\section*{Threshold voltage of a polar metal--insulator--barrier--channel stack}

The threshold voltage of an insulated gate on a nitride heterostructure follows from Gauss's law, which gives the fields, and from the band offsets, which link the gate Fermi level to the channel.

\subsection*{Premises and conventions}

The coordinate $x$ runs from the gate into the GaN. The insulator, of permittivity $\varepsilon_d$, fills $0<x<t_d$. The barrier, of permittivity $\varepsilon_b$, fills $t_d<x<L$ with $L=t_d+t_b$. GaN, of permittivity $\varepsilon_G$, lies at $x>L$. Permittivities are absolute, $q>0$ is the elementary charge, and a field $E$ is positive when it points towards the GaN.

\begin{enumerate}
\item The layers are planar and laterally uniform. The insulator and the barrier contain no volume charge. The GaN is undoped, so its charge is that of the electron gas, with sheet density $n_s$. The field vanishes deep in the GaN.
\item The barrier/GaN interface carries the polarisation charge $\sigma_\pi>0$ per area. The insulator/barrier interface carries the net charge $Q_{\mathrm{int}}$ per area, which includes the polarisation charge that ends there. Both are independent of gate voltage and of $t_d$.
\item The insulator conduction edge at the metal lies $\Phi_B$ above the metal Fermi level. The conduction edge steps down by $\Delta E_{c1}$ from insulator to barrier and by $\Delta E_{c2}$ from barrier to GaN. These three energies are positive and independent of voltage.
\item The gate voltage $V_G$ is measured from the channel, whose Fermi level is $E_F$. There is no drain bias. The metal Fermi level is therefore $E_F-qV_G$.
\item The electrons are treated in the zero-temperature limit, as independent particles in the mean electrostatic potential. They have an isotropic mass $m$, one conduction valley and two spin states, and the barrier acts on them as a hard wall.
\end{enumerate}

The threshold voltage $V_{\mathrm{th}}$ is the gate voltage at which $n_s$ reaches zero.

\subsection*{Step 1: fields from Gauss's law}

Linear dielectric response is contained in the permittivities. Across a charged sheet, $\varepsilon E$ therefore rises by the remaining sheet charge. The field deep in the GaN is zero, and the electron gas contributes $-qn_s$. Just inside the GaN this gives
\begin{equation}
\varepsilon_G E(L^+)=qn_s .
\label{eq:channelfield}
\end{equation}
Crossing the barrier/GaN interface towards the gate removes $\sigma_\pi$:
\begin{equation}
\varepsilon_b E_b=qn_s-\sigma_\pi .
\label{eq:barrierfield}
\end{equation}
Crossing the insulator/barrier interface removes $Q_{\mathrm{int}}$ as well:
\begin{equation}
\varepsilon_d E_d=qn_s-\sigma_\pi-Q_{\mathrm{int}} .
\label{eq:insulatorfield}
\end{equation}
Both fields are uniform, because the two layers hold no volume charge.

\subsection*{Step 2: potential drop}

With $E=-d\varphi/dx$, the potential at the gate side of the insulator exceeds that at the channel interface by
\begin{equation}
\varphi(0)-\varphi(L)=\int_0^L E\,dx
=\frac{(qn_s-\sigma_\pi-Q_{\mathrm{int}})\,t_d}{\varepsilon_d}
+\frac{(qn_s-\sigma_\pi)\,t_b}{\varepsilon_b}.
\label{eq:drop}
\end{equation}

\subsection*{Step 3: band edges}

Start at the metal Fermi level $E_F-qV_G$ and go up by $\Phi_B$ to the insulator conduction edge. On the way to the channel, the electrostatic energy of an electron changes by $-q[\varphi(L)-\varphi(0)]$, and the two offsets lower the edge. Let $E_c$ be the GaN conduction edge at $x=L^+$. Then
\begin{equation}
E_c=E_F-qV_G+\Phi_B-\Delta E_{c1}-\Delta E_{c2}
+q\,[\varphi(0)-\varphi(L)] .
\label{eq:edge}
\end{equation}
Solving for $V_G$ and inserting \eqref{eq:drop} gives
\begin{equation}
V_G=V_*+qn_s\left(\frac{t_d}{\varepsilon_d}+\frac{t_b}{\varepsilon_b}\right)
+\frac{E_F-E_c}{q},
\label{eq:control}
\end{equation}
where $V_*$ collects the terms that contain neither $n_s$ nor $E_F-E_c$:
\begin{equation}
V_*=\frac{\Phi_B-\Delta E_{c1}-\Delta E_{c2}}{q}
-\frac{\sigma_\pi t_b}{\varepsilon_b}
-\frac{(\sigma_\pi+Q_{\mathrm{int}})\,t_d}{\varepsilon_d}.
\label{eq:vstar}
\end{equation}

\subsection*{Step 4: the threshold is $V_*$}

It remains to show that $E_F-E_c$ is non-negative when electrons are present and vanishes with $n_s$.

By \eqref{eq:channelfield}, the field in the GaN starts at $qn_s/\varepsilon_G$. It falls with depth as more of the electron gas is passed, and it stays non-negative. The GaN conduction edge is therefore lowest at the interface. An occupied state has an energy no lower than this minimum, so $E_F\ge E_c$ whenever $n_s>0$. Equation \eqref{eq:control} then gives $V_G>V_*$.

For the limit, let $y=x-L$. Since the field does not exceed its interface value, the conduction edge rises above $E_c$ by at most $gy$, with
\begin{equation}
g=\frac{q^2n_s}{\varepsilon_G}.
\end{equation}
By the variational principle, the lowest level $E_0$ cannot lie above the ground level of the linear potential $gy$ with a hard wall at $y=0$. In that potential, measuring lengths in $\ell=(\hbar^2/2mg)^{1/3}$ and energies from $E_c$ in $g\ell$ turns the Schr\"odinger equation into
\begin{equation}
-\frac{d^2\psi}{d\xi^2}+\xi\psi=a\psi,\qquad \xi=\frac{y}{\ell}.
\end{equation}
Its decaying solution is $\mathrm{Ai}(\xi-a)$. The wall requires $\mathrm{Ai}(-a)=0$, whose smallest positive root is called $a_1$. Hence
\begin{equation}
0\le E_0-E_c\le a_1\left(\frac{\hbar^2g^2}{2m}\right)^{1/3}.
\label{eq:airy}
\end{equation}
The lowest subband has the density of states $m/(\pi\hbar^2)$ per area and holds at most all the electrons, so
\begin{equation}
0\le E_F-E_0\le\frac{\pi\hbar^2n_s}{m}.
\label{eq:fill}
\end{equation}
Both upper bounds vanish as $n_s\to0$, and $E_F-E_c$ vanishes with them. The gate voltage thus approaches $V_*$ from above as the channel empties, which proves $V_{\mathrm{th}}=V_*$:
\begin{equation}
\boxed{
V_{\mathrm{th}}=\frac{\Phi_B-\Delta E_{c1}-\Delta E_{c2}}{q}
-\frac{\sigma_\pi t_b}{\varepsilon_b}
-\frac{(\sigma_\pi+Q_{\mathrm{int}})\,t_d}{\varepsilon_d}}
\label{eq:vth}
\end{equation}
At threshold the GaN bands are flat and their conduction edge coincides with $E_F$.

\subsection*{Step 5: condition for an empty barrier}

The derivation assumed a barrier without mobile charge. At threshold, \eqref{eq:barrierfield} gives $E_b=-\sigma_\pi/\varepsilon_b$, so the barrier conduction edge rises towards the gate:
\begin{equation}
E_{c,b}(x)-E_F=\Delta E_{c2}+\frac{q\sigma_\pi(L-x)}{\varepsilon_b}.
\label{eq:barrieredge}
\end{equation}
This is positive throughout the barrier, so no electrons collect there in equilibrium with the channel. The valence edge lies one barrier gap $E_{g,b}$ lower and is highest at $x=t_d$. It stays below $E_F$, and the barrier stays free of holes, if
\begin{equation}
\Delta E_{c2}+\frac{q\sigma_\pi t_b}{\varepsilon_b}<E_{g,b}.
\label{eq:holes}
\end{equation}

\subsection*{Step 6: what the insulator thickness reveals}

Let the polarisation vectors of barrier and GaN both point along $+x$, with magnitudes $P_b$ and $P_G$ given in one common reference. The insulator has no polarisation beyond its linear response. The bound charge density is $-dP/dx$. Integrated across each interface, it gives
\begin{equation}
\sigma_\pi=P_b-P_G,\qquad
Q_{\mathrm{int}}=Q_f-P_b ,
\label{eq:split}
\end{equation}
where $Q_f$ is the insulator/barrier charge other than the polarisation charge. The barrier polarisation cancels in the sum:
\begin{equation}
\sigma_\pi+Q_{\mathrm{int}}=Q_f-P_G .
\end{equation}
The threshold is therefore linear in $t_d$, with slope
\begin{equation}
S=\frac{dV_{\mathrm{th}}}{dt_d}=-\frac{Q_f-P_G}{\varepsilon_d}.
\label{eq:slope}
\end{equation}
For $Q_f>P_G$ a thicker insulator makes the threshold more negative. For $Q_f<P_G$ it makes the threshold more positive. At $Q_f=P_G$ the insulator field at threshold is zero, and $t_d$ has no effect.

Two stacks that differ in $t_d$ alone give $S$ from the difference of their thresholds. The net interface charge is then
\begin{equation}
Q_{\mathrm{int}}=-\sigma_\pi-\varepsilon_d S .
\label{eq:extract}
\end{equation}
The value of $Q_f$ depends on the polarisation reference. Adding the same constant to $P_b$ and $P_G$ leaves $\sigma_\pi$ and $Q_{\mathrm{int}}$ unchanged but adds that constant to $Q_f=Q_{\mathrm{int}}+P_b$. The slope contains the difference $Q_f-P_G$ and does not change. A value of $Q_f$ must therefore be quoted together with the reference used for $P_G$.

Equation \eqref{eq:vth} also gives the effect of trapping. If $n_t$ additional electrons per area are captured at the insulator/barrier interface and stay there while the threshold is measured, $Q_{\mathrm{int}}$ changes by $-qn_t$ and
\begin{equation}
\Delta V_{\mathrm{th}}=+\frac{qn_tt_d}{\varepsilon_d}.
\label{eq:trap}
\end{equation}

\subsection*{Numerical illustration}

Consider a model of an Al$_2$O$_3$ gate oxide, 5 to 30 nm thick, on a 20 nm AlGaN barrier of aluminium fraction 0.25 on GaN. All electrical parameters are assumed, so the results belong to the model:

\begin{itemize}
\item relative permittivities of 9 for the oxide and 10 for the barrier;
\item $\Phi_B=3.5$ eV, $\Delta E_{c1}=2.0$ eV, $\Delta E_{c2}=0.3$ eV and $E_{g,b}=4.0$ eV;
\item $P_G/q=0.2$ nm$^{-2}$, $P_b/q=0.3$ nm$^{-2}$ and $Q_f/q=0.25$ nm$^{-2}$, where $1$ nm$^{-2}$ equals $10^{14}$ cm$^{-2}$.
\end{itemize}

Equation \eqref{eq:split} gives $\sigma_\pi/q=0.100$ nm$^{-2}$ and $Q_{\mathrm{int}}/q=-0.0500$ nm$^{-2}$. The left side of \eqref{eq:holes} is 3.92 eV, which is below the assumed gap, so the barrier is free of holes at threshold.

The band term in \eqref{eq:vth} is 1.20 V and the barrier term is $-3.62$ V. Their sum, $-2.42$ V, is the intercept of the line at $t_d=0$. The slope from \eqref{eq:slope} is $-0.101$ V/nm. The thresholds are:

\begin{center}
\begin{tabular}{cc}
\hline
$t_d$ (nm) & $V_{\mathrm{th}}$ (V)\\
\hline
5 & $-2.92$\\
10 & $-3.42$\\
20 & $-4.43$\\
30 & $-5.43$\\
\hline
\end{tabular}
\end{center}

The threshold becomes more negative with oxide thickness because the assumed $Q_f$ exceeds $P_G$. If an assumed 0.01 nm$^{-2}$ of additional electrons is trapped at the oxide/barrier interface, \eqref{eq:trap} gives a positive shift of 0.101 V for the 5 nm oxide and 0.603 V for the 30 nm oxide.

Three straight lines fan out from a common intercept at $t_d=0$: the threshold rises with oxide thickness for $Q_f<P_G$, stays constant for $Q_f=P_G$ and falls for $Q_f>P_G$. They show $V_{\mathrm{th}}$ from \eqref{eq:vth} for $Q_f/q=0.15$, 0.2 and 0.25 nm$^{-2}$, with $P_G/q$ fixed at 0.2 nm$^{-2}$, the barrier at 20 nm and all other parameters at the values of the illustration, without the additional trapped electrons.

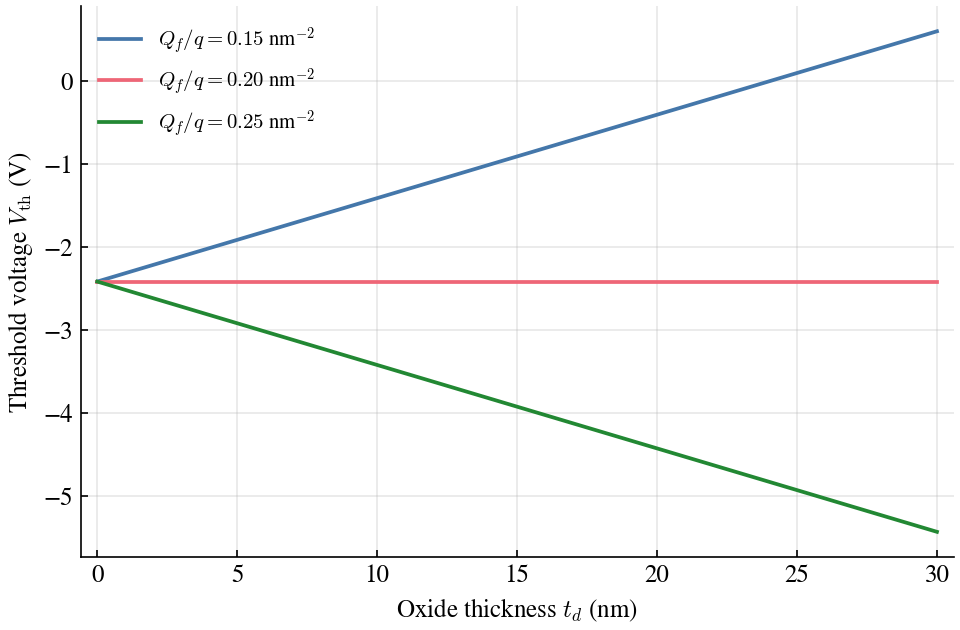

